# Summation of partial-wave tails

## Conventions and result

Split a pair energy into increments $\Delta E_l$, one for each angular momentum $l=0,1,2,\dots$ of the partial-wave expansion. Let $E_L=\sum_{l\le L}\Delta E_l$, with limit $E_\infty$. Put

$$\lambda=l+\tfrac12,\qquad X=L+1 .$$

Premise: for $l>L$ the increments are $\Delta E_l=-A\lambda^{-n}$, with $A>0$ and real $n>1$. The tail is then the positive quantity $E_L-E_\infty=A\,S_n$, where

$$S_n=\sum_{l=L+1}^{\infty}\left(l+\tfrac12\right)^{-n}=\sum_{j=0}^{\infty}\left(L+\tfrac32+j\right)^{-n}=\zeta\!\left(n,L+\tfrac32\right).\tag{1}$$

The last equality is the definition of the Hurwitz zeta function. To be proved, for every integer $L\ge0$:

$$S_n=\frac{X^{-(n-1)}}{n-1}-\frac{n}{24}X^{-(n+1)}+R_n,\qquad 0<R_n<\frac{7n(n+1)(n+2)}{8\cdot6!}X^{-(n+3)} .\tag{2}$$

For $n=4$ and $n=6$ this reads

$$E_L-E_\infty=A\left[\frac{X^{-3}}{3}-\frac{X^{-5}}{6}+R_4\right],\qquad 0<R_4<\frac{7}{48}X^{-7},\tag{3}$$

$$E_L-E_\infty=A\left[\frac{X^{-5}}{5}-\frac{X^{-7}}{4}+R_6\right],\qquad 0<R_6<\frac{49}{120}X^{-9}.\tag{4}$$

## Route 1: integration by parts, cell by cell

The point $\lambda$ is the midpoint of the cell $[l,l+1]$. The cells with $l>L$ cover $[X,\infty)$. Compare $f(\lambda)$ with the integral of $f$ over its cell, for a function $f$ with six continuous derivatives.

**Fold the cell.** Define

$$F(u)=f(l+u)+f(l+1-u),\qquad 0\le u\le\tfrac12 .$$

Then $\int_0^{1/2}F\,du=\int_l^{l+1}f\,dx$ and $F(\tfrac12)=2f(\lambda)$. The odd derivatives of $F$ vanish at $u=\tfrac12$. The even derivatives integrate to

$$\int_0^{1/2}F''du=f'(l+1)-f'(l),\qquad \int_0^{1/2}F^{(4)}du=f'''(l+1)-f'''(l).$$

**First step.** Two integrations by parts give

$$\int_0^{1/2}\frac{u^2}{2}F''du=\left[\frac{u^2}{2}F'-uF\right]_0^{1/2}+\int_0^{1/2}F\,du .$$

The bracket equals $-f(\lambda)$, so

$$f(\lambda)=\int_l^{l+1}f\,dx-\int_0^{1/2}\frac{u^2}{2}F''du .\tag{5}$$

**Lemma.** Let $p$ be a polynomial with $p(0)=p'(0)=p'(\tfrac12)=0$, and let $G$ be $F''$ or $F^{(4)}$, so that $G'(\tfrac12)=0$. The boundary term $[p'G-pG']$ vanishes at both ends. Hence

$$\int_0^{1/2}p''G\,du=\int_0^{1/2}p\,G''du .$$

**Second step.** The mean of $u^2/2$ on $[0,\tfrac12]$ is $1/24$. Split it off:

$$\frac{u^2}{2}=\frac1{24}-w'',\qquad w(u)=\frac{u^2(1-2u^2)}{48}.$$

The polynomial $w$ meets the conditions of the lemma and is positive on $(0,\tfrac12]$. Equation (5) becomes

$$f(\lambda)=\int_l^{l+1}f\,dx-\frac{f'(l+1)-f'(l)}{24}+\int_0^{1/2}wF^{(4)}du .\tag{6}$$

**Third step.** The mean of $w$ is $7/(8\cdot6!)$. Split again:

$$w=\frac{7}{8\cdot6!}-v'',\qquad v(u)=\frac{u^2(7-20u^2+16u^4)}{16\cdot6!}.$$

The polynomial $v$ also meets the conditions of the lemma. It is positive on $(0,\tfrac12]$, since $7-20u^2\ge2$ there. Thus

$$\int_0^{1/2}wF^{(4)}du=\frac{7}{8\cdot6!}\left[f'''(l+1)-f'''(l)\right]-\int_0^{1/2}vF^{(6)}du .\tag{7}$$

**Sum the cells.** Let the sum and the integral of $f$ converge, and let $f'$ and $f'''$ vanish at infinity. The differences in (6) and (7) telescope:

$$\sum_{l>L}f(\lambda)=\int_X^\infty f\,dx+\frac{f'(X)}{24}+R,\tag{8}$$

$$R=\sum_{l>L}\int_0^{1/2}wF^{(4)}du=-\frac{7}{8\cdot6!}f'''(X)-\sum_{l>L}\int_0^{1/2}vF^{(6)}du .$$

If $f^{(4)}>0$, the first form gives $R>0$. If $f^{(6)}>0$, the second gives $R<-7f'''(X)/(8\cdot6!)$.

**Insert the power.** For $f=x^{-n}$ all even derivatives are positive, and

$$\int_X^\infty f\,dx=\frac{X^{-(n-1)}}{n-1},\qquad f'(X)=-nX^{-(n+1)},\qquad f'''(X)=-n(n+1)(n+2)X^{-(n+3)} .$$

With these, (8) and its two bounds are (2). ∎

## Route 2: Laplace transform and partial fractions

**Make the sum geometric.** Euler's integral for the gamma function gives

$$\lambda^{-n}=\frac1{\Gamma(n)}\int_0^\infty t^{n-1}e^{-\lambda t}\,dt .$$

The integrands are positive, so Tonelli's theorem allows the sum over $l$ to be taken inside. For $t>0$,

$$\sum_{l>L}e^{-(l+1/2)t}=\frac{e^{-(X+1/2)t}}{1-e^{-t}}=\frac{e^{-Xt}}{2\sinh(t/2)} .$$

Therefore

$$S_n=\frac1{\Gamma(n)}\int_0^\infty t^{n-2}e^{-Xt}h(t)\,dt,\qquad h(t)=\frac{t/2}{\sinh(t/2)} .\tag{9}$$

**Expand the kernel with a remainder.** The Mittag-Leffler expansion of $1/\sinh$ gives, for real $t$,

$$h(t)=1-2\sum_{j=1}^\infty(-1)^{j-1}\frac{t^2}{t^2+\omega_j^2},\qquad \omega_j=2\pi j .$$

In each term use the finite geometric identity, valid for any integer $M\ge0$:

$$\frac{t^2}{t^2+\omega^2}=\sum_{m=1}^{M}(-1)^{m-1}\frac{t^{2m}}{\omega^{2m}}+\frac{(-1)^Mt^{2M+2}}{\omega^{2M}(t^2+\omega^2)} .$$

Collect powers of $t$:

$$h(t)=\sum_{m=0}^{M}(-1)^mc_mt^{2m}+(-1)^{M+1}t^{2M+2}\rho_M(t).\tag{10}$$

Here $c_0=1$ and, for $m\ge1$,

$$c_m=2\sum_{j=1}^\infty\frac{(-1)^{j-1}}{\omega_j^{2m}}=\frac{2\,(1-2^{1-2m})\,\zeta(2m)}{(2\pi)^{2m}},\qquad \rho_M(t)=2\sum_{j=1}^\infty\frac{(-1)^{j-1}}{\omega_j^{2M}(t^2+\omega_j^2)} .$$

The Riemann zeta values $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ give $c_1=1/24$ and $c_2=7/(8\cdot6!)$.

**Bound the remainder.** The series for $\rho_M$ alternates, starts positive, and has terms that decrease strictly to zero. So $\rho_M>0$. Comparison of (10) at orders $M$ and $M+1$ gives $\rho_M=c_{M+1}-t^2\rho_{M+1}$. Hence

$$0<\rho_M(t)<c_{M+1}\qquad\text{for all }t>0 .$$

**Integrate.** Insert (10) in (9). The power $c_mt^{2m}$ contributes

$$T_m=\frac{c_m}{\Gamma(n)}\int_0^\infty t^{n+2m-2}e^{-Xt}\,dt=c_m\frac{\Gamma(n+2m-1)}{\Gamma(n)}X^{-(n+2m-1)} .$$

The weight $t^{n-2}e^{-Xt}$ is positive, so the bound on $\rho_M$ survives the integration:

$$S_n=\sum_{m=0}^{M}(-1)^mT_m+(-1)^{M+1}\eta_M\,T_{M+1},\qquad 0<\eta_M<1 .\tag{11}$$

The first three terms are

$$T_0=\frac{X^{-(n-1)}}{n-1},\qquad T_1=\frac{n}{24}X^{-(n+1)},\qquad T_2=\frac{7n(n+1)(n+2)}{8\cdot6!}X^{-(n+3)} .$$

The case $M=1$ of (11) is (2). ∎

**Consequences of (11).**

- Successive partial sums lie alternately above and below $S_n$. The error of each is smaller than the first omitted term.
- The leading term overestimates the tail. Its excess, as a fraction of $T_0$, is below $T_1/T_0=n(n-1)/(24X^2)$. This bound is $1/(2X^2)$ for $n=4$ and $5/(4X^2)$ for $n=6$.
- The powers of $X$ fall in steps of two, because $h$ is even. In a shifted variable $Y=X-\delta$ the expansion of $T_0$ produces a term $-\delta\,Y^{-n}$. The choice $X=L+1$ removes that term.
- The series is asymptotic and divergent. Since $c_{m+1}/c_m\to1/(4\pi^2)$, the ratio $T_{m+1}/T_m$ grows like $m^2/(\pi X)^2$ at fixed $X$.

## What each route assumes

**Both routes.** The increments are values of one function $f$ at the unit-spaced points $l+\tfrac12$, for every $l>L$. The exponent $n$ and the amplitude $A$ are inputs. The condition $n>1$ makes the sum converge. Neither route needs $L$ to be large for the bounds in (2) to hold.

**Route 1.** The premises concern $f$ on the half-line $[X,\infty)$.

- The identity (8) needs six continuous derivatives, a convergent sum and integral, and $f',f'''\to0$ at infinity.
- The bounds need the signs of $f^{(4)}$ and $f^{(6)}$. If these derivatives are non-negative, the bounds hold with $\le$ in place of $<$.
- The coefficients arise as means of polynomials over half a cell.

**Route 2.** The premises concern a representation $f(x)=\int_0^\infty\mu(t)e^{-xt}dt$, here with $\mu=t^{n-1}/\Gamma(n)$.

- The density $\mu$ is non-negative. This justifies the exchange of sum and integral and carries the bound on $\rho_M$ over to the tail.
- The moments $\int_0^\infty\mu\,t^{2m-1}e^{-Xt}dt$ are finite for $m\ge0$. The moment with $m=0$ is where $n>1$ enters.
- The coefficients arise from the poles of $h$ at $t=\pm i\omega_j$, through the partial-fraction expansion and the values of $\zeta(2m)$.

**Relation.** A non-negative density gives $f^{(2m)}(x)=\int_0^\infty\mu\,t^{2m}e^{-xt}dt\ge0$, so the premise of Route 2 implies the sign conditions of Route 1. The converse fails. Take $x_0>X$ and set $f=(x_0-x)^7$ below $x_0$ and $f=0$ above. This function meets the conditions of Route 1 in their non-strict form. It has no representation of the kind used in Route 2, because the transform of a non-negative density vanishes nowhere unless it vanishes identically.

**Several powers.** The sum is linear in $f$, so (2) applies to each power separately. Increments $-A\lambda^{-n}-B\lambda^{-(n+2)}$, with $B$ of either sign, leave

$$E_L-E_\infty=\frac{A}{n-1}X^{-(n-1)}+\left(\frac{B}{n+1}-\frac{nA}{24}\right)X^{-(n+1)}+O\!\left(X^{-(n+3)}\right).\tag{12}$$

The second coefficient in (3) and (4) therefore rests on the premise $B=0$.

## The triplet 1s2s pair of Li⁺

**Model.** Use atomic units, a nonrelativistic Hamiltonian and a fixed point nucleus of charge $Z$, equal to 3 for Li⁺. Let $H_0$ be the sum of two hydrogenic Hamiltonians, and treat $1/r_{12}$ to second order. The zeroth-order spatial function, of energy $E^{(0)}=-5Z^2/8$, is

$$\Phi=\frac{a(r_1)b(r_2)-b(r_1)a(r_2)}{4\pi\sqrt2},\qquad a=2Z^{3/2}e^{-Zr},\qquad b=\frac{Z^{3/2}}{\sqrt2}\left(1-\frac{Zr}{2}\right)e^{-Zr/2}.$$

Expand $1/r_{12}$ in Legendre polynomials of the interelectronic angle $\theta$. Since $H_0$ does not mix different $l$, the second-order increments for $l\ge1$ are

$$\Delta E_l=-\langle\chi_l|(H_0-E^{(0)})^{-1}|\chi_l\rangle,\qquad \chi_l=\Phi\,\frac{r_<^l}{r_>^{l+1}}P_l(\cos\theta),$$

where $r_<$ and $r_>$ are the smaller and the larger of $r_1,r_2$.

**Large $l$.** Put $r=(r_1+r_2)/2$, $s=r_1-r_2$ and $k=\lambda/r$. Let $\lambda\to\infty$ at fixed $r$ and $ks$, and assume that this limit may be taken under the integrals. To leading order,

$$\frac{r_<^l}{r_>^{l+1}}\to\frac{e^{-k|s|}}{r},\qquad H_0-E^{(0)}\to-\partial_s^2+k^2,\qquad \Phi\to g(r)\,s .$$

The triplet function is odd in $s$, with slope

$$g=\frac{a'b-ab'}{4\pi\sqrt2}=\frac{Z^5r\,e^{-3Zr/2}}{16\pi}.$$

The decaying solution of $(-\partial_s^2+k^2)y=s\,e^{-k|s|}$ and its overlap with the source are

$$y=\frac{s(1+k|s|)}{4k^2}e^{-k|s|},\qquad\int_{-\infty}^{\infty}s\,e^{-k|s|}\,y\,ds=\frac{5}{16k^5}.$$

The angular integral of $P_l^2$ over both electrons is $8\pi^2/\lambda$, and the radial volume element tends to $r^4\,dr\,ds$. Hence

$$\Delta E_l\to-\frac{8\pi^2}{\lambda}\int_0^\infty r^4\,\frac{g^2}{r^2}\,\frac{5r^5}{16\lambda^5}\,dr=-\frac{A}{\lambda^6},\qquad A=\frac{5\pi^2}{2}\int_0^\infty r^7g^2\,dr=\frac{5}{512}\,\frac{9!}{3^{10}} .$$

So $n=6$, and $Z$ cancels from the amplitude: $A$ is 0.06001 hartree, or 1.633 eV.

**Tails.** Now assume the pure law $\Delta E_l=-A\lambda^{-6}$ for all $l\ge3$. The numbers below belong to this model. Energies are in meV.

| $L$ | $AT_0$ | $A(T_0-T_1)$ | $A(T_0-T_1+T_2)$ | $A\,\zeta(6,L+\tfrac32)$ |
|---|---|---|---|---|
| 2 | 1.3441 | 1.1574 | 1.1913 | 1.1846 |
| 3 | 0.31896 | 0.29404 | 0.29658 | 0.29627 |
| 4 | 0.10452 | 0.099290 | 0.099631 | 0.099603 |
| 6 | 0.019433 | 0.018937 | 0.018954 | 0.018953 |
| 7 | 0.0099674 | 0.0097727 | 0.0097777 | 0.0097775 |

In each row the tail lies between the two-term and three-term values, as (4) requires. At $L=4$ the leading term is too large by 4.9 %, and the two-term value is too small by 0.31 %.

The cutoff $L$ is varied continuously in the figure, at fixed $n=6$, and the errors of the one-, two- and three-term values are plotted in magnitude as fractions of $S_6=\zeta(6,L+\tfrac32)$, so that $A$ cancels. At large $X=L+1$ they fall as $X^{-2}$, $X^{-4}$ and $X^{-6}$. The first two stay just below the bounds $T_1/S_6$ and $T_2/S_6$ set by the first omitted term, and approach them as $L$ grows.

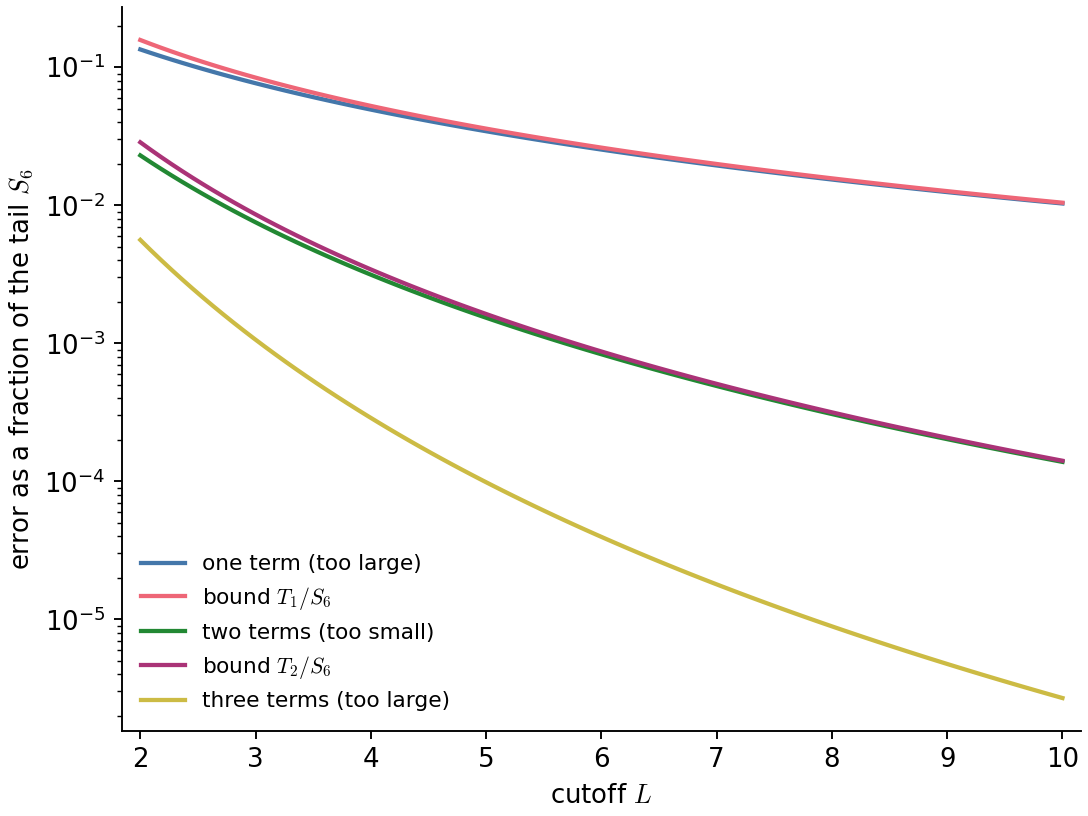

**Choice of $L$.** Ask for a tail below 0.01 meV. At $L=6$ the lower bound $A(T_0-T_1)$ exceeds this value. At $L=7$ the upper bound $AT_0$ is below it. The tail decreases with $L$, so $L=7$ is the smallest cutoff that suffices.

**Extrapolation.** For $L\ge3$ the last computed increment obeys the same law, $\Delta E_L=-A(L+\tfrac12)^{-6}$. Eliminate $A$ between this relation and (1):

$$E_\infty=E_L+q_L\,\Delta E_L,\qquad q_L=\left(L+\tfrac12\right)^6\zeta\!\left(6,L+\tfrac32\right).$$

The weights are 0.506 for $L=4$ and 1.07 for $L=7$. In this model the whole tail is thus smaller than the last increment in magnitude at $L=4$, and larger at $L=7$.